Space charge in planar ion emission with a nonzero surface field

Ions leaving a field emitter start in a strong field E₀, and their own charge raises the field further along the beam. The relation derived here links the surface field, the exit field, the voltage, the gap and the current density. It is then applied to In⁺ at a surface field of 10 V/nm.

Conventions and result

The emitter is the plane x = 0 and the exit is the plane x = d. All quantities depend on x alone. The field E is counted positive when it points from emitter to exit. V(x) is the potential drop from the emitter to x, so V(0) = 0 and dV/dx = E. Without an argument, V means the full drop V(d). The exit field is E_d = E(d).

Each ion has mass M and charge qe, where e is the elementary charge and q the charge number. Ions start at rest, move without collisions at nonrelativistic speed, and carry the current density J > 0. No other charge is present in the gap, and E₀ ≥ 0. Define

κ = (J/ε₀) √(M/(2qe)).

The result is the pair

E_d² = E₀² + 4κ√V   (1)
d = (E_d − E₀)² (E_d + 2E₀)/(12κ²)   (2)

Route 1: Poisson's equation and energy conservation

Step 1. Find the charge density. An ion that has fallen through V(x) has the kinetic energy Mv²/2 = qeV(x), so v = √(2qeV(x)/M). In steady flow J is the same at every x, and the charge density is ρ = J/v.

Step 2. Insert it into Gauss's law, dE/dx = ρ/ε₀:

dE/dx = (J/ε₀) √(M/(2qe)) / √V(x) = κ/√V(x).   (3)

Step 3. Change the variable from x to V. Since dV/dx = E, the chain rule gives dE/dx = E dE/dV. Therefore

E dE = κ V^(−1/2) dV.

The right side diverges at V = 0, but its integral is finite. Integrating from the emitter to a point with drop V(x) gives

(E² − E₀²)/2 = 2κ√V(x), or E² = E₀² + 4κ√V(x).

At x = d this is equation (1).

Step 4. Find the gap. Equation (3) shows that E grows with x, so E can label position. Rearranging (3) and replacing √V(x) by (E² − E₀²)/(4κ) gives

dx = (√V(x)/κ) dE = (E² − E₀²)/(4κ²) dE.

Integrate from E₀ to E_d:

d = [(E_d³ − E₀³)/3 − E₀²(E_d − E₀)]/(4κ²)
  = (E_d³ − 3E₀²E_d + 2E₀³)/(12κ²).

The cubic in the numerator factors as (E_d − E₀)²(E_d + 2E₀), which gives equation (2).

Route 2: following one ion in time

This route counts the charge behind a moving ion and applies Newton's law.

Step 1. Find the field at the ion. Let an ion leave the emitter at t = 0, with J and E₀ constant in time. If ions do not overtake one another, the charge between the emitter and this ion is everything emitted after it, which is Jt per unit area. Gauss's law for a box from the emitter surface to the ion gives

E(t) = E₀ + Jt/ε₀.

The field felt by the ion thus grows linearly in time.

Step 2. Integrate Newton's law, M dv/dt = qeE(t), from rest:

v(t) = (qe/M) [E₀t + Jt²/(2ε₀)]
x(t) = (qe/M) [E₀t²/2 + Jt³/(6ε₀)].

The speed is positive for t > 0 and every ion repeats the same motion with its own delay. An earlier ion therefore stays ahead of a later one, as Step 1 required.

Step 3. Eliminate the transit time. The ion reaches the exit at t = T, when the field is E_d. Hence

T = ε₀(E_d − E₀)/J.

Put this into x(T) = d:

d = (qe/M) T² [E₀/2 + (E_d − E₀)/6]
  = (qe/M)(ε₀/J)² (E_d − E₀)² (E_d + 2E₀)/6.

The definition of κ gives (qe/M)(ε₀/J)² = 1/(2κ²), and equation (2) follows.

Step 4. Find the voltage by integrating the field along the path:

V = ∫ E dx = ∫ E(t) v(t) dt, with t from 0 to T.

Newton's law replaces E by (M/(qe)) dv/dt, so V = Mv(T)²/(2qe). From Step 2, the final speed is

v(T) = (qe/M) T (E₀ + E_d)/2 = (qe/M)(ε₀/J)(E_d² − E₀²)/2.

Therefore

V = (qe/M)(ε₀/J)² (E_d² − E₀²)²/8 = (E_d² − E₀²)²/(16κ²).

Since E_d > E₀, the positive square root is √V = (E_d² − E₀²)/(4κ), which is equation (1).

What each route assumes

Both routes assume planar geometry, one ion species, nonrelativistic motion without collisions, a start at rest, and no further charge in the gap.

Route 1 also assumes a steady state from the outset. It needs a time-independent potential for energy conservation, and a single speed at each x so that ρ = J/v.

Route 2 assumes constant J and E₀ at the emitter and ions that keep their order. The steady state then follows, because all ions share one motion x(t), counted from their own emission.

The start at rest enters the two routes at different places. Suppose instead that every ion starts with speed v₀ > 0, and write Mv₀²/2 = qeV₀. In Route 1, √V(x) in equation (3) becomes √(V(x) + V₀), and equation (1) changes to

E_d² = E₀² + 4κ[√(V + V₀) − √V₀].

In Route 2, the field still grows as E₀ + Jt/ε₀, but the path gains v₀T. The right side of equation (2) therefore gains the term v₀ε₀(E_d − E₀)/J.

Using the result at fixed voltage and gap

Equation (1) gives E_d − E₀ = 4κ√V/(E_d + E₀). Inserted into (2), this removes κ:

d = (4/3) V (E_d + 2E₀)/(E_d + E₀)².   (4)

As κ goes to zero at fixed V and E₀ > 0, E_d goes to E₀ and d goes to V/E₀, the gap without space charge. For E₀ = 0, equation (4) gives E_d = (4/3) V/d. Equation (1) then gives κ = (4/9) V^(3/2)/d², which is the Child–Langmuir current density

J_C = (4ε₀/9) √(2qe/M) V^(3/2)/d².

For E₀ > 0, let r = E_d/E₀ and u = E₀d/V. Equation (4) becomes u = 4(r + 2)/[3(r + 1)²], and equation (1) gives

J/J_C = 9u²(r² − 1)/16 = (r − 1)(r + 2)²/(r + 1)³.

Now set w = √(1 + 3u). The expression for u gives w = (r + 3)/(r + 1), so r + 1 = 2/(w − 1). Substitution yields

J/J_C = (2 − w)(1 + w)²/4, with w = √(1 + 3E₀d/V).   (5)

The right side equals (2 + 3w − w³)/4. Its derivative, 3(1 − w²)/4, is negative for w > 1. At fixed V and d, a higher current density therefore goes with a lower surface field.

E₀d/V is varied from 0 to 1 at fixed V and d for one ion species, and the curve shows J/J_C from equation (5). The ratio starts at the Child–Langmuir value 1 and at first hardly changes, then falls ever more steeply to 0 at E₀ = V/d, the field without space charge.

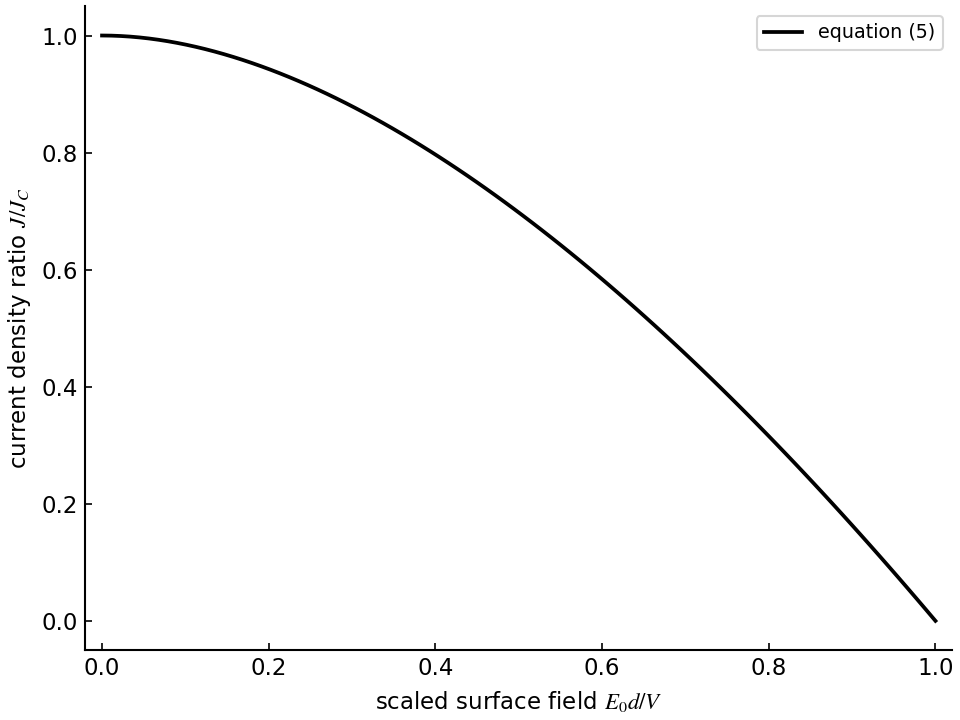

Worked example: In⁺

Take a planar model layer in front of an indium emitter, with q = 1, M = 114.818 amu and E₀ = 10 V/nm. The voltage across the layer is assumed to be 100 V and the current density is assumed to be 10⁶ A/cm².

1. The space-charge term relative to the surface term in (1) is 4κ√V/E₀² = 0.348.
2. The exit field is E_d = 11.6 V/nm.
3. Equation (2) gives d = 9.02 nm. Without space charge, the same voltage and surface field would need V/E₀ = 10 nm.
4. The transit time is T = 1.43 ps.
5. For this voltage and gap, J/J_C = 0.160.

Now double the current density while holding V and d at these values. Equation (5) has the root w = 1.842, and E₀ = (w² − 1)V/(3d) falls to 8.84 V/nm. Holding the voltage fixed therefore does not hold the surface field fixed when the current changes. These numbers belong to the planar model with its assumed voltage and current density.